Dear colleague,

The slope of your Arrhenius plot is a difference of two mean energies, and its curvature is a difference of two energy variances. I derive both statements below and then verify them in closed form for a hop with one coordinate and three parameters. The same model shows what tunnelling does to the activation energy and to the prefactor. The numbers are for H and D in a model metal that stands in for Nb or Ta.

1. What the plot measures

Let β = 1/(kB T), with kB the Boltzmann constant, and let k be the rate constant for a hop across one barrier in one direction. I assume uncorrelated hops of fixed length, so that the diffusion coefficient is k times a constant independent of temperature and isotope. Its logarithm then has the same slope and curvature as ln k. Define the local activation energy Ea, the apparent prefactor A and the curvature C by

Ea = −d ln k/dβ,   A = k exp(βEa),   C = d² ln k/dβ².   (1)

Thus ln A is the intercept at β = 0 of the tangent to your plot of ln k against β. Differentiating the first two definitions gives

dEa/dβ = −C,   d ln A/dβ = −βC.   (2)

Where C is positive, the activation energy and the apparent prefactor both fall on cooling.

2. The general statement

Suppose the reactants are in thermal equilibrium over levels Eₙ. Let N(E) ≥ 0 be the cumulative reaction probability, that is, the probability of reaction summed over the channels at total energy E. Suppose also that neither the levels nor N(E) depend on temperature. The thermal rate constant is the reactive flux divided by the reactant partition function:

k = W/(2πħQ),   W = ∫ N(E) exp(−βE) dE,   Q = Σₙ exp(−βEₙ).   (3)

Two normalised distributions appear here. A reactant occupies level n with probability exp(−βEₙ)/Q; I mark averages over this distribution with the subscript r. A reactive event has energy E with probability density N(E) exp(−βE)/W; I mark averages over this one with ‡.

Within an open interval of β in which W and Q converge, we may differentiate under the integral and the sum. Each derivative brings down a factor −E, so

−d ln W/dβ = ⟨E⟩‡,   d² ln W/dβ² = ⟨E²⟩‡ − (⟨E⟩‡)² = σ‡².

The same steps applied to Q give the reactant mean ⟨E⟩ᵣ and variance σᵣ². Since ln k is ln W − ln Q plus a constant,

Ea = ⟨E⟩‡ − ⟨E⟩ᵣ,   C = σ‡² − σᵣ².   (4)

The first equation is Tolman's theorem: the activation energy is the mean energy of the reacting systems minus that of all reactants. The second says that the plot bends upward when the reacting systems have the wider energy distribution.

3. A model with one coordinate

Let the atom move along one coordinate in a static host. Its site is a harmonic well of angular frequency ω₀, with levels Eₙ = (n + 1/2)ħω₀ for n = 0, 1, 2, …, measured from the bottom of the well. The barrier is an inverted parabola of height V whose imaginary frequency has magnitude ωb. I count each transmitted atom as a completed hop, so N(E) is Kemble's transmission probability for the parabola:

N(E) = 1/[1 + exp(−y)],   y = (E − V)/w,   w = ħωb/(2π).   (5)

As part of the model I use (5) for all real E; section 7 gives the weight this assigns to energies below the lowest reactant level. The dimensionless variables are

u = βħωb,   v = βħω₀,   a = βw = u/(2π).

On the reactant side, n has a geometric distribution with ratio z = exp(−v). Its mean is z/(1 − z) and its variance is z/(1 − z)². Hence

Q = 1/[2 sinh(v/2)],
⟨E⟩ᵣ = (ħω₀/2) coth(v/2),
σᵣ² = (ħω₀/2)²/sinh²(v/2).   (6)

On the reacting side we need the integrals

Jₘ = ∫ yᵐ exp(−ay)/[1 + exp(−y)] dy,   m = 0, 1, 2,

over the real line. The integrand decays as exp(−ay) on the right and as exp[(1 − a)y] on the left. The integrals therefore converge for 0 < u < 2π, which means T > Tc = ħωb/(2πkB).

To keep the comparison with (4) independent, I evaluate them without a temperature derivative. Integrate around the strip 0 ≤ Im y ≤ 2π. The denominator has the same values on both edges, the ends contribute nothing, and the strip contains one pole, at y = iπ, with residue (iπ)ᵐ exp(−iπa). The residue theorem gives

∫ [yᵐ − exp(−2πia)(y + 2πi)ᵐ] exp(−ay)/[1 + exp(−y)] dy = 2πi (iπ)ᵐ exp(−iπa).

Solving this for m = 0, 1 and 2 in turn, with πa = u/2, we find

J₀ = π/sin(u/2),
J₁ = π² cos(u/2)/sin²(u/2),
J₂ = π³ [1 + cos²(u/2)]/sin³(u/2).

The mean of y is J₁/J₀ = π cot(u/2), and its variance is J₂/J₀ − (J₁/J₀)² = π²/sin²(u/2). With E = V + wy these become

⟨E⟩‡ = V + (ħωb/2) cot(u/2),
σ‡² = (ħωb/2)²/sin²(u/2).   (7)

The mean energy of the reacting atoms equals the barrier height at u = π, or T = 2Tc, and lies below it between Tc and 2Tc.

Now take the route through the rate. Inserting W = w exp(−βV) J₀ and Q into (3) gives

k = (ωb/2π) [sinh(v/2)/sin(u/2)] exp(−βV).   (8)

Differentiating ln k once and twice, as (1) prescribes, gives

Ea = V + (ħωb/2) cot(u/2) − (ħω₀/2) coth(v/2),
C = (ħωb/2)²/sin²(u/2) − (ħω₀/2)²/sinh²(v/2).   (9)

These are the moments (7) minus the moments (6), term by term, as the general statement (4) requires.

4. The share due to tunnelling

For a reference without tunnelling, replace (5) by a unit step at E = V and keep the quantised well. This removes both transmission below the top and reflection above it, and it yields transition-state theory; I mark its quantities with °. The reacting energies now have an exponential distribution above V, with mean V + kB T and variance (kB T)². The rate constant is

k° = [kB T/(2πħ)] 2 sinh(v/2) exp(−βV).

Dividing (8) by this gives the parabolic tunnelling factor

κ = k/k° = (u/2)/sin(u/2).   (10)

The reactant distribution is the same in both descriptions, so it cancels when we subtract the two versions of (4). Equation (7) can be written as ⟨E⟩‡ = V + kB T (u/2) cot(u/2) and σ‡ = κ kB T. Therefore

Ea° − Ea = kB T [1 − (u/2) cot(u/2)],   (11)

C − C° = (kB T)² (κ² − 1).   (12)

For 0 < u < 2π we have κ > 1 and (u/2) cot(u/2) < 1, so both differences are positive. Tunnelling moves the reacting distribution down in energy and widens it by the same factor κ by which it raises the rate.

The definition of A gives A/A° = κ exp[−β(Ea° − Ea)], and with (11),

A/A° = κ exp[(u/2) cot(u/2) − 1] = 1 − u²/24 + O(u⁴).   (13)

You can trace the minus sign to two competing terms. To order u², ln κ is u²/24, while β(Ea° − Ea) is u²/12, twice as large. The sign persists over the whole range: the ratio tends to 1 as β → 0, and by (2) and (12) its logarithm has the negative derivative −β(C − C°). Tunnelling thus raises the rate and lowers the apparent prefactor.

The reference has a curvature of its own,

C° = (kB T)² [1 − (v/2)²/sinh²(v/2)].   (14)

This is positive because sinh(v/2) > v/2. An upward bend in your plot therefore does not by itself establish tunnelling. As β → 0, the total curvature tends to ħ²(ω₀² + ωb²)/12, in which the well and the barrier enter in the same way.

5. Numbers for H and D

I assume V = 200 meV for both isotopes, and ħω₀ = 100 meV and ħωb = 60 meV for H. These are model parameters, so the results belong to the model and are not values for Nb or Ta. On a common potential both frequencies scale as the inverse square root of the mass. With masses of 1.008 amu for H and 2.014 amu for D, this gives ħω₀ = 70.7 meV and ħωb = 42.4 meV for D. Then Tc is 111 K for H and 78.4 K for D, below both temperatures of the table, which follows from (6) to (13).

Quantity: H at 300 K; D at 300 K; H at 200 K; D at 200 K

u: 2.32; 1.64; 3.48; 2.46
κ: 1.27; 1.12; 1.77; 1.31
k (s⁻¹): 2.34 × 10¹⁰; 1.13 × 10¹⁰; 1.22 × 10⁹; 3.80 × 10⁸

⟨E⟩‡ (meV): 213.1; 219.8; 194.9; 207.5
⟨E⟩ᵣ (meV): 52.1; 40.3; 50.3; 36.6
Ea (meV): 160.9; 179.5; 144.6; 170.9
Ea° − Ea (meV): 12.8; 6.1; 22.4; 9.7

σ‡² (meV²): 1070.3; 841.1; 926.5; 506.6
σᵣ² (meV²): 218.0; 370.8; 30.4; 85.3
C (meV²): 852.4; 470.3; 896.1; 421.2

A (s⁻¹): 1.18 × 10¹³; 1.17 × 10¹³; 5.35 × 10¹²; 7.72 × 10¹²
A/A°: 0.771; 0.886; 0.482; 0.742
1 − u²/24: 0.776; 0.888; 0.495; 0.747

For H at 300 K, tunnelling multiplies the rate by 1.27 and the apparent prefactor by 0.771. It supplies 402.0 meV² of the curvature, less than the 450.3 meV² that (14) gives without it. Cooling to 200 K lowers the activation energy of H by 16.4 meV, which by (2) is the integral of C over that interval of β. At this lower temperature the mean reacting H atom has an energy 5.15 meV below the barrier top, while the mean for D is still above it.

6. What the isotope comparison can tell you

As β → 0, equations (8) and (9) give Ea → V and A → ω₀/(2π). The two isotopes then share one activation energy, and A(H)/A(D) tends to the square root of the mass ratio of D to H, 1.41.

At finite temperature, write the curvature as C = (kB T)² [κ² − (v/2)²/sinh²(v/2)]. The first term in the bracket rises with u, and the subtracted term falls with v. H has the larger u and v, so C(H) > C(D) at each temperature above the Tc of H. By (2), Ea(D) − Ea(H) then grows steadily on cooling, and A(H)/A(D) falls steadily. The difference in activation energy is 18.6 meV at 300 K and 26.4 meV at 200 K. Of these amounts, tunnelling accounts for 6.71 meV and 12.6 meV.

Without tunnelling, the prefactor ratio has a lower bound. The reference prefactor is

A° = [kB T/(2πħ)] exp[1 + g(v)],   g(v) = ln[2 sinh(v/2)] − (v/2) coth(v/2).

Since dg/dv = v/[4 sinh²(v/2)] is positive, A°(H)/A°(D) exceeds 1 at every temperature. Within this model, a prefactor ratio below 1 therefore requires tunnelling. With our parameters A(H)/A(D) passes through 1 at 293 K. At 200 K it is 0.693, against 1.07 for the reference.

The prefactor ratio A(H)/A(D) is plotted against temperature, with and without tunnelling, for V = 200 meV and, for H, ħω₀ = 100 meV and ħωb = 60 meV. Both curves rise towards 1.41 at high temperature. On cooling, the reference approaches 1 from above, whereas the ratio with tunnelling crosses 1 at 293 K and continues to fall.

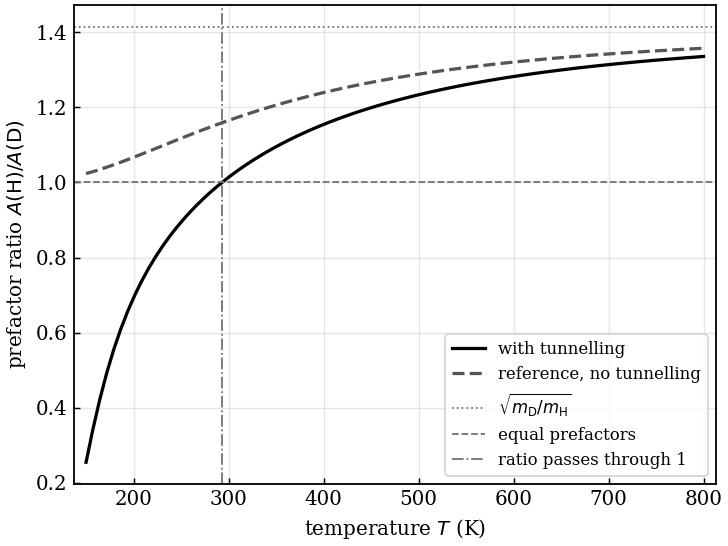

7. Range of validity

Equation (4) rests on thermal equilibrium of the reactants, on temperature-independent levels and reaction probabilities, and on convergence of W and Q. The closed forms rest in addition on one coordinate in a static host, a harmonic well, no return after transmission, the parabolic probability (5) at all energies, and T > Tc.

The use of (5) at all energies gives some weight to energies below the lowest reactant level ħω₀/2. Call that fraction of the reacting distribution f. Using N(E) < exp(y), integrating up to that level and dividing by J₀, we obtain

f < [sin(u/2)/(π(1 − a))] exp[−(1 − a)(V − ħω₀/2)/w].   (15)

Among the four cases of the table this bound is largest for H at 200 K, where it is 0.064 percent. Setting N(E) = 0 below ħω₀/2 in that case and integrating numerically raises Ea by 0.11 meV and lowers C by 1.9 percent.

With this cutoff, W is less than kB T exp(−βħω₀/2), because N(E) < 1, and so it is finite at every positive temperature. The divergence of (8) at Tc therefore comes from the energies below the lowest reactant level. Once they are removed, (4) holds at and below Tc as well, with the moments taken over the cut distribution in place of (7).